\section*{L\'evy construction and multilevel bisection: mass and cage frequency from sampling data}

\subsection*{1. Problem}

A path-integral Monte Carlo calculation represents liquid para-H$_2$ at $T=14$ K with $P=64$ slices per molecule. Paths are updated by bisection of segments of $n=8$ and $n=16$ slices. Two equilibrium averages are recorded for each $n$:
\begin{itemize}
\item the pass fraction $f_n$, the fraction of attempted moves that survive the first, coarsest acceptance test;
\item the offset $D_n$, the mean squared distance of the middle bead of a segment from the midpoint of its two end beads.
\end{itemize}
The values below are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccc}
$n$ & $f_n$ & $D_n$ (\AA$^2$) \\ \hline
8 & $0.912\pm0.002$ & $0.1553\pm0.0005$ \\
16 & $0.773\pm0.002$ & $0.2889\pm0.0009$
\end{tabular}
\end{center}

The four errors are taken as independent, with zero mean and the listed standard deviations $\sigma(f_n)$ and $\sigma(D_n)$. The settings $T$ and $P$ carry no error.

Assumed model: each molecule is a point particle of mass $m$ in an isotropic harmonic cage of angular frequency $\omega$, with a fixed centre. Task: infer $m$ and $\omega$, find their errors and their correlation, and test the model against the two remaining degrees of freedom. Since $f_n$ depends on the sampling rule, that rule is derived first.

\subsection*{2. Target distribution}

Imaginary time has the dimension of inverse energy: $\beta=1/(k_BT)$, with time step $\tau=\beta/P$. Here $1/(k_B\tau)=896$ K. The molecules are distinguishable and move in unbounded three-dimensional space. The path of one molecule is a closed chain of beads $q_j$, with $q_{j+P}=q_j$. The free density matrix for an imaginary time $s$ is
\begin{equation}
\rho(q,q';s)=\Big(\frac{m}{2\pi\hbar^2 s}\Big)^{3/2}\exp\Big[-\frac{m\,|q-q'|^2}{2\hbar^2 s}\Big].
\label{eq:free}
\end{equation}
The weight to be sampled is the primitive discretisation
\begin{equation}
\Pi(q)\propto\prod_{j=0}^{P-1}\rho(q_j,q_{j+1};\tau)\,e^{-\tau V_j(q_j)} .
\label{eq:target}
\end{equation}
Here $V_j$ is the potential energy at slice $j$ as a function of the bead of the moved molecule, all other molecules being held fixed. Every average below, and every inferred parameter, refers to this weight at the given $P$.

A segment of $n$ slices has $n$ links, fixed ends $q_0$ and $q_n$, and $n-1$ movable beads. Take $n=2^L<P$, so that $L=3$ or $L=4$. The position of the segment on the chain is chosen uniformly, independently of the configuration.

\subsection*{3. Midpoint of a free path}

Let a bead $q$ lie a time $s_1$ after $q_a$ and a time $s_2$ before $q_b$. Complete the square:
\begin{equation}
\frac{|q-q_a|^2}{s_1}+\frac{|q_b-q|^2}{s_2}
=\frac{|q_b-q_a|^2}{s_1+s_2}+\frac{s_1+s_2}{s_1s_2}\,|q-\bar q|^2,
\qquad \bar q=\frac{s_2q_a+s_1q_b}{s_1+s_2}.
\end{equation}
The first term on the right is the exponent of $\rho(q_a,q_b;s_1+s_2)$, up to the factor $-m/(2\hbar^2)$. Collecting the prefactors of \eqref{eq:free} gives
\begin{equation}
\frac{\rho(q_a,q;s_1)\,\rho(q,q_b;s_2)}{\rho(q_a,q_b;s_1+s_2)}
=\frac{e^{-|q-\bar q|^2/(2\sigma^2)}}{(2\pi\sigma^2)^{3/2}},
\qquad \sigma^2=\frac{\hbar^2}{m}\,\frac{s_1s_2}{s_1+s_2}.
\label{eq:bridge}
\end{equation}
The right side is a normalised Gaussian in $q$: the conditional density of the bead, given the two ends. For ends $2s$ apart, put $s_1=s_2=s$:
\begin{equation}
\bar q=\frac{q_a+q_b}{2},\qquad \sigma^2=\frac{\hbar^2 s}{2m}\quad\text{per dimension}.
\label{eq:mid}
\end{equation}
The variance does not depend on the positions of the ends.

\subsection*{4. L\'evy construction}

Number the levels from the coarsest, $l=L$, down to the finest, $l=1$. Level $l$ has the bead spacing $h_l=2^{l-1}$ and the time step $s_l=h_l\tau$. Its own beads are those whose index is an odd multiple of $h_l$; there are $2^{L-l}$ of them. Their neighbours $j\pm h_l$ are ends or beads of coarser levels, and so are already known. Draw, for $l=L,\dots,1$,
\begin{equation}
q_j=\frac{q_{j-h_l}+q_{j+h_l}}{2}+\sigma_l\,\xi_j,\qquad \sigma_l^2=\frac{\hbar^2s_l}{2m},
\label{eq:levy}
\end{equation}
where the $\xi_j$ are independent vectors of standard normal components. For $n=8$ the order is bead 4; then beads 2 and 6; then beads 1, 3, 5 and 7.

Let $K_l$ be the product of the factors $\rho(\,\cdot\,,\,\cdot\,;s_l)$ over all links of the grid with spacing $h_l$, and let $K_{L+1}=\rho(q_0,q_n;n\tau)$. Level $l$ splits each link of grid $l+1$ in two. By \eqref{eq:bridge}, the joint density of its beads, given the coarser ones, is $G_l=K_l/K_{l+1}$. The product over levels telescopes:
\begin{equation}
\prod_{l=1}^{L}G_l=\frac{K_1}{K_{L+1}}
=\frac{\prod_{j=0}^{n-1}\rho(q_j,q_{j+1};\tau)}{\rho(q_0,q_n;n\tau)} .
\label{eq:tele}
\end{equation}
This is the conditional density of the free segment with fixed ends. Rule \eqref{eq:levy} therefore samples the kinetic part of \eqref{eq:target} without rejection.

\subsection*{5. Multilevel acceptance}

Give each level an approximate potential action, built from the beads known at that level:
\begin{equation}
U_l=s_l\sum_{k=1}^{n/h_l-1}V_{kh_l}(q_{kh_l}),\qquad U_{L+1}=0 .
\label{eq:action}
\end{equation}
At the finest level, $U_1$ is the full potential action of the movable beads in \eqref{eq:target}. Write $q$ for the old segment, $q'$ for the new one, and $\Delta U_l=U_l(q')-U_l(q)$. One move runs as follows.
\begin{enumerate}
\item Start at $l=L$.
\item Draw the new beads of level $l$ from \eqref{eq:levy}, using the new beads of the coarser levels.
\item Pass the level with probability
\begin{equation}
A_l(q\to q')=\min\big[1,\;e^{-(\Delta U_l-\Delta U_{l+1})}\big].
\label{eq:acc}
\end{equation}
\item On failure, restore the whole old segment and count it again in all averages. On success, go to level $l-1$; after level 1, adopt $q'$.
\end{enumerate}

\paragraph{Detailed balance.} Put $W_l=U_l-U_{l+1}$, so that $\sum_l W_l=U_1$. The factor $K_{L+1}$ is constant during the move. By \eqref{eq:tele}, the target weight of the segment factorises over the levels:
\begin{equation}
\Pi(q)\propto K_1e^{-U_1}\propto\prod_{l=1}^{L}G_l(q)\,e^{-W_l(q)} .
\end{equation}
A completed move must draw and pass every level. Its transition density, for $q'\ne q$, is
\begin{equation}
p(q\to q')=\prod_{l=1}^{L}G_l(q')\,A_l(q\to q') .
\end{equation}
From \eqref{eq:acc}, $e^{-W_l(q)}A_l(q\to q')$ is the smaller of $e^{-W_l(q)}$ and $e^{-W_l(q')}$. Hence
\begin{equation}
\Pi(q)\,p(q\to q')\propto\prod_{l=1}^{L}G_l(q)\,G_l(q')\,\min\big[e^{-W_l(q)},e^{-W_l(q')}\big].
\label{eq:db}
\end{equation}
The right side is symmetric under $q\leftrightarrow q'$. Failed moves leave $q$ unchanged and are balanced trivially. So the move obeys detailed balance for the finest-level weight \eqref{eq:target}. A mixture over segment positions with fixed probabilities inherits this property.

Three consequences follow.
\begin{itemize}
\item The proof does not use the form of $U_l$ for $l>1$. Any finite function of the beads known at level $l$ leaves $\Pi$ stationary. The choice \eqref{eq:action} matters for the pass fractions, and it is the one that defines $f_n$ here.
\item The subtraction in \eqref{eq:acc} is needed. With $\min[1,e^{-\Delta U_l}]$ at every level, the same proof gives the stationary weight $K_1\exp(-\sum_lU_l)$ in place of $K_1e^{-U_1}$.
\item The product $\prod_lA_l$ exceeds neither 1 nor $e^{-\Delta U_1}$. For a given proposal, the staged test thus accepts no more often than a single Metropolis test on $U_1$. Its saving is early rejection: a move that fails at level $L$ has drawn one bead instead of $n-1$.
\end{itemize}

\subsection*{6. Forward model}

In the cage model $V_j(q)=m\omega^2|q|^2/2$. Define a length $\lambda$ and a pure number $u$ by
\begin{equation}
\lambda^2=\frac{\hbar^2\tau}{m},\qquad u=\hbar\omega\tau .
\end{equation}
Measure positions in units of $\lambda$. The three Cartesian components are independent. Each has the weight $\exp(-x^{\mathsf T}Mx/2)$, where
\begin{equation}
(Mx)_j=(2+u^2)\,x_j-x_{j-1}-x_{j+1}
\end{equation}
with periodic indices. The covariance $c_j=\langle x_ix_{i+j}\rangle$ is an element of $M^{-1}$. With $u=2\sinh(\theta/2)$, that is $2+u^2=2\cosh\theta$,
\begin{equation}
c_j=\frac{\cosh[\theta(P/2-j)]}{2\sinh\theta\,\sinh(P\theta/2)},\qquad 0\le j\le P .
\label{eq:cov}
\end{equation}
To verify this, note that $c_j=c_{P-j}$. The addition theorem gives $2c_j\cosh\theta-c_{j-1}-c_{j+1}=0$ for $0<j<P$, and $2c_0\cosh\theta-2c_1=1$.

\paragraph{Offset.} Put $h=n/2$. For one component let $x=x_h$ be the old middle bead and $z=(x_0+x_n)/2$ the midpoint of the ends. Then $\langle x^2\rangle=c_0$, $\langle xz\rangle=c_h$ and $\langle z^2\rangle=(c_0+c_n)/2$. Summing $\langle(x-z)^2\rangle$ over three components gives
\begin{equation}
D_n=\frac{3\hbar^2\tau}{m}\,d_n(u),\qquad d_n=\tfrac32c_0-2c_h+\tfrac12c_n .
\label{eq:D}
\end{equation}
For a free path, \eqref{eq:mid} with $s=h\tau$ gives $d_n=n/4$.

\paragraph{First-level action.} The proposed middle bead is $y=z+\eta$. By \eqref{eq:levy}, $\eta$ is independent of the old path and has the variance $h/2$. The pair $(y,x)$ is Gaussian with zero mean and covariance matrix
\begin{equation}
\Sigma=\begin{pmatrix}v&c_h\\ c_h&c_0\end{pmatrix},\qquad v=\frac{c_0+c_n}{2}+\frac h2 .
\end{equation}
At level $L$ the sum \eqref{eq:action} has one term, so
\begin{equation}
\Delta U_L=\frac{hu^2}{2}\sum_{\text{components}}(y^2-x^2).
\end{equation}
Write $(y,x)$ as $\Sigma^{1/2}$ acting on two independent standard normal variables, and diagonalise the quadratic form. Its eigenvalues are those of $\mathrm{diag}(1,-1)\,\Sigma$, a matrix with trace $v-c_0$ and determinant $c_h^2-vc_0<0$. They equal $(v-c_0\pm R)/2$, with $R=[(v+c_0)^2-4c_h^2]^{1/2}$, and have opposite signs. Thus
\begin{equation}
\Delta U_L=aX-bY,\qquad a=\frac{hu^2}{2}(R+v-c_0),\qquad b=\frac{hu^2}{2}(R-v+c_0),
\label{eq:ab}
\end{equation}
with $a,b>0$. Each of $X$ and $Y$ is half the sum of three squared standard normal variables. They are independent, with the density $(2/\sqrt\pi)\,X^{1/2}e^{-X}$ and its counterpart in $Y$.

\paragraph{Pass fraction.} Change variables to $X+Y$ and $t=X/(X+Y)$. The ratio $t$ has the density $(8/\pi)\sqrt{t(1-t)}$, with the distribution function
\begin{equation}
B(t)=\frac2\pi\Big[\arcsin\sqrt t-(1-2t)\sqrt{t(1-t)}\Big].
\end{equation}
Split $f_n=\langle\min[1,e^{-\Delta U_L}]\rangle$ according to the sign of $\Delta U_L$.
\begin{itemize}
\item The region $aX<bY$ is $t<b/(a+b)$. It contributes $B(b/(a+b))$.
\item In the region $aX>bY$, absorb $e^{-aX+bY}$ into the two densities. For $b<1$, the variables $X'=(1+a)X$ and $Y'=(1-b)Y$ have the original densities, and a factor $[(1+a)(1-b)]^{-3/2}$ appears. The region becomes $Y'/(X'+Y')<a(1-b)/(a+b)$.
\end{itemize}
Adding the two parts, for $b<1$,
\begin{equation}
f_n(u)=B\Big(\frac{b}{a+b}\Big)+\frac{1}{[(1+a)(1-b)]^{3/2}}\;B\Big(\frac{a(1-b)}{a+b}\Big).
\label{eq:f}
\end{equation}
The mass has dropped out: at given $n$ and $P$, the pass fraction is a function of $u$. The inversion can therefore proceed in two steps, first $u$ from the pass fractions and then $m$ from the offsets.

\subsection*{7. Frequency from the pass fractions}

Errors are propagated to first order in the errors of the data. Solve \eqref{eq:f} for each $n$ in the bracket $0.05<u<0.13$, and call the root $u_n$. A change $\delta f_n$ of the datum moves the root by
\begin{equation}
\delta\ln u_n=\frac{\delta f_n}{S_n},\qquad S_n=u\,\frac{df_n}{du}\Big|_{u_n}.
\end{equation}
The relative standard error of $u_n$ is thus $\epsilon_n=\sigma(f_n)/|S_n|$.

\begin{center}
\begin{tabular}{ccccc}
$n$ & $u_n$ & $b$ & $S_n$ & $\epsilon_n$ (\%) \\ \hline
8 & 0.0892 & 0.131 & $-0.121$ & 1.6 \\
16 & 0.0905 & 0.325 & $-0.277$ & 0.72
\end{tabular}
\end{center}

Both roots satisfy the premise $b<1$. Combine them as $\ln\hat u=\sum_nw_n\ln u_n$, with $\sum_nw_n=1$. The variance is $\sum_nw_n^2\epsilon_n^2$, and minimising it under the constraint gives
\begin{equation}
w_n=\frac{\epsilon_u^2}{\epsilon_n^2},\qquad \frac1{\epsilon_u^2}=\frac1{\epsilon_8^2}+\frac1{\epsilon_{16}^2},
\end{equation}
where $\epsilon_u$ is the standard error of $\ln\hat u$. The weights count as constants, because a change of the weights multiplies the difference of the two estimates, which is itself of first order.

The result is $w_{16}=0.84$, $\hat u=0.0903$ and $\epsilon_u=0.66$\,\%. With $\omega=\hat u/(\hbar\tau)$,
\begin{equation}
\frac{\hbar\omega}{k_B}=(80.9\pm0.5)\ \mathrm K,\qquad
\omega=(10.59\pm0.07)\ \mathrm{ps}^{-1}.
\end{equation}

The segment length also sets the cost of this estimate. For $N$ independent attempts the number of passes is binomial, so $\sigma^2(f_n)=f_n(1-f_n)/N$. A relative error $\epsilon$ in $\omega$ then needs
\begin{equation}
N=\frac{f_n(1-f_n)}{S_n^2\,\epsilon^2}
\end{equation}
attempts. For $\epsilon=1$\,\% this is 54 thousand with $n=8$ and 23 thousand with $n=16$. The longer segment passes less often, yet needs fewer attempts.

Compared with the curve $f_8(u)$, the curve $f_{16}(u)$ lies lower and falls more steeply; both are plotted from \eqref{eq:f} at $P=64$, with the measured pass fractions as horizontal lines. Each curve meets its measured value close to the combined estimate $\hat u=0.0903$. At these crossings $|S_{16}|$ is 2.3 times $|S_8|$, so the same error in $f_n$ fixes $u$ more tightly for the longer segment.

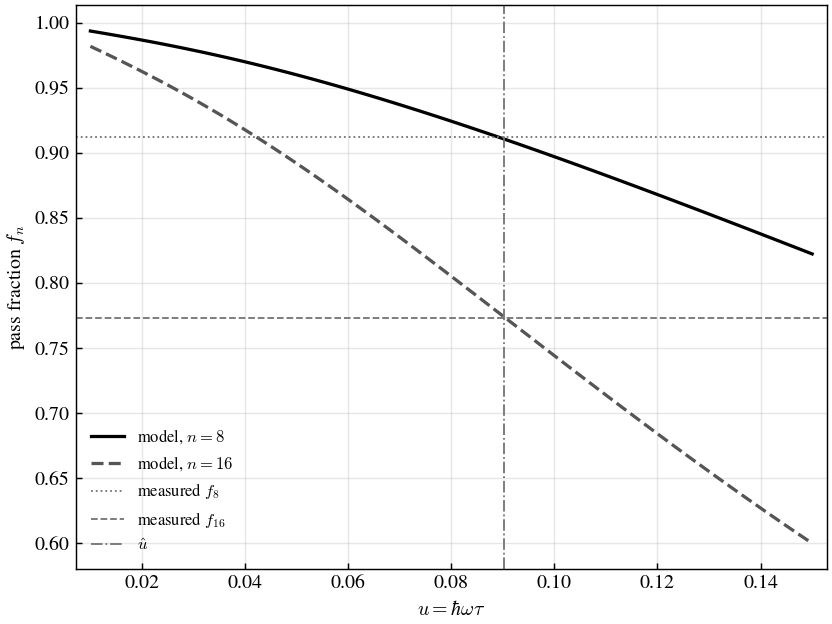

\subsection*{8. Mass from the offsets}

Equation \eqref{eq:D} gives one mass for each segment length, and its differential gives the error:
\begin{equation}
m_n=\frac{3\hbar^2\tau\,d_n(\hat u)}{D_n},\qquad
\delta\ln m_n=g_n\,\delta\ln\hat u-\frac{\delta D_n}{D_n},\qquad
g_n=\frac{d\ln d_n}{d\ln u}.
\label{eq:dm}
\end{equation}
Write $r_n=\sigma(D_n)/D_n$, and evaluate $g_n$ at $\hat u$.

\begin{center}
\begin{tabular}{ccccc}
$n$ & $d_n(\hat u)$ & $m_n$ (amu) & $g_n$ & $r_n$ (\%) \\ \hline
8 & 1.931 & 2.019 & $-0.0633$ & 0.32 \\
16 & 3.579 & 2.012 & $-0.183$ & 0.31
\end{tabular}
\end{center}

Choose the weights from the errors of the offsets:
\begin{equation}
\ln\hat m=\sum_np_n\ln m_n,\qquad p_n=\frac{\bar r^2}{r_n^2},\qquad \frac1{\bar r^2}=\frac1{r_8^2}+\frac1{r_{16}^2}.
\end{equation}
Both masses contain the same $\hat u$, so that part of the error is common to them. With $\bar g=\sum_np_ng_n$,
\begin{equation}
\delta\ln\hat m=\bar g\,\delta\ln\hat u-\sum_np_n\frac{\delta D_n}{D_n}.
\label{eq:dmhat}
\end{equation}
The first term comes from the pass fractions and the second from the offsets, so they are independent. The variance $\epsilon_m^2$ of $\ln\hat m$ and the covariance follow:
\begin{equation}
\epsilon_m^2=\bar g^2\epsilon_u^2+\bar r^2,\qquad
\mathrm{cov}(\ln\hat m,\ln\hat u)=\bar g\,\epsilon_u^2 .
\end{equation}
Here $\bar g=-0.125$, $\bar r=0.22$\,\% and $\epsilon_m=0.24$\,\%. The offsets supply the larger part of the variance. The result is
\begin{equation}
\hat m=(2.015\pm0.005)\ \mathrm{amu}.
\end{equation}
It lies within one standard error of the H$_2$ mass, given as 2.016 amu, which did not enter the inference.

The correlation coefficient of mass and frequency is $\bar g\,\epsilon_u/\epsilon_m=-0.35$. Its sign follows from \eqref{eq:D}: a larger $u$ lowers $d_n$, and a smaller mass is then needed to reproduce the same offset.

\subsection*{9. Tests of the model}

Four data and two parameters leave two comparisons. The two roots $u_n$ have independent errors. In the difference of the two masses, \eqref{eq:dm} shows that the common error enters through $g_8-g_{16}$. Dividing each difference by its standard deviation gives
\begin{equation}
Z_u=\frac{\ln(u_8/u_{16})}{(\epsilon_8^2+\epsilon_{16}^2)^{1/2}},\qquad
Z_m=\frac{\ln(m_8/m_{16})}{[(g_8-g_{16})^2\epsilon_u^2+r_8^2+r_{16}^2]^{1/2}} .
\end{equation}
If the model holds, each has zero mean and unit variance to first order. The data give $Z_u=-0.83$ and $Z_m=0.78$. Both lie within two standard deviations of zero, so the cage model passes at that level.

Now drop the cage and set $d_n=n/4$. The offsets then give the apparent masses 2.092 amu for $n=8$ and 2.249 amu for $n=16$. The logarithm of their ratio is 16 times its standard error $(r_8^2+r_{16}^2)^{1/2}$, so the free model fails the same test. The variance \eqref{eq:mid} describes the proposed midpoints; the acceptance tests turn it into the smaller variance of the equilibrium paths.

\subsection*{10. Inversion from the offsets alone}

The ratio $D_{16}/D_8=d_{16}(u)/d_8(u)$ is also free of the mass. Its root $u_D$ in the same bracket is a second estimate of $u$, independent of the pass fractions. Take the logarithmic differential, with the $g_n$ now evaluated at $u_D$:
\begin{equation}
\delta\ln u_D=\frac{\delta D_{16}/D_{16}-\delta D_8/D_8}{g_{16}-g_8},\qquad
\epsilon_D=\frac{(r_8^2+r_{16}^2)^{1/2}}{|g_{16}-g_8|}.
\end{equation}
The relative error of the ratio is amplified by the factor $1/|g_{16}-g_8|=8.7$. The result is
\begin{equation}
\frac{\hbar\omega}{k_B}=(79\pm3)\ \mathrm K .
\end{equation}
It agrees with the value from the pass fractions within two of its own standard errors. Its relative error is 5.9 times as large, because the two offsets respond to $u$ with slopes that differ little.

\subsection*{11. Derived parameters of the model}

The spring constant of the cage is $\kappa=m\omega^2$. Adding $2\,\delta\ln\hat u$ to \eqref{eq:dmhat} gives its relative variance, with the correlation included:
\begin{equation}
\epsilon_\kappa^2=(2+\bar g)^2\epsilon_u^2+\bar r^2,\qquad
\kappa=(0.376\pm0.005)\ \mathrm{N/m}.
\end{equation}
Here the pass fractions supply the larger part of the variance.

The widths of the L\'evy construction follow from \eqref{eq:levy} with the inferred mass:

\begin{center}
\begin{tabular}{lcccc}
level $l$ & 1 & 2 & 3 & 4 \\ \hline
spacing $h_l$ & 1 & 2 & 4 & 8 \\
$\sigma_l$ (\AA) & 0.116 & 0.164 & 0.232 & 0.328
\end{tabular}
\end{center}

A segment of 8 slices starts at level 3, and one of 16 slices at level 4. Since $\sigma_l\propto m^{-1/2}$, all four widths share the relative error $\epsilon_m/2=0.12$\,\%.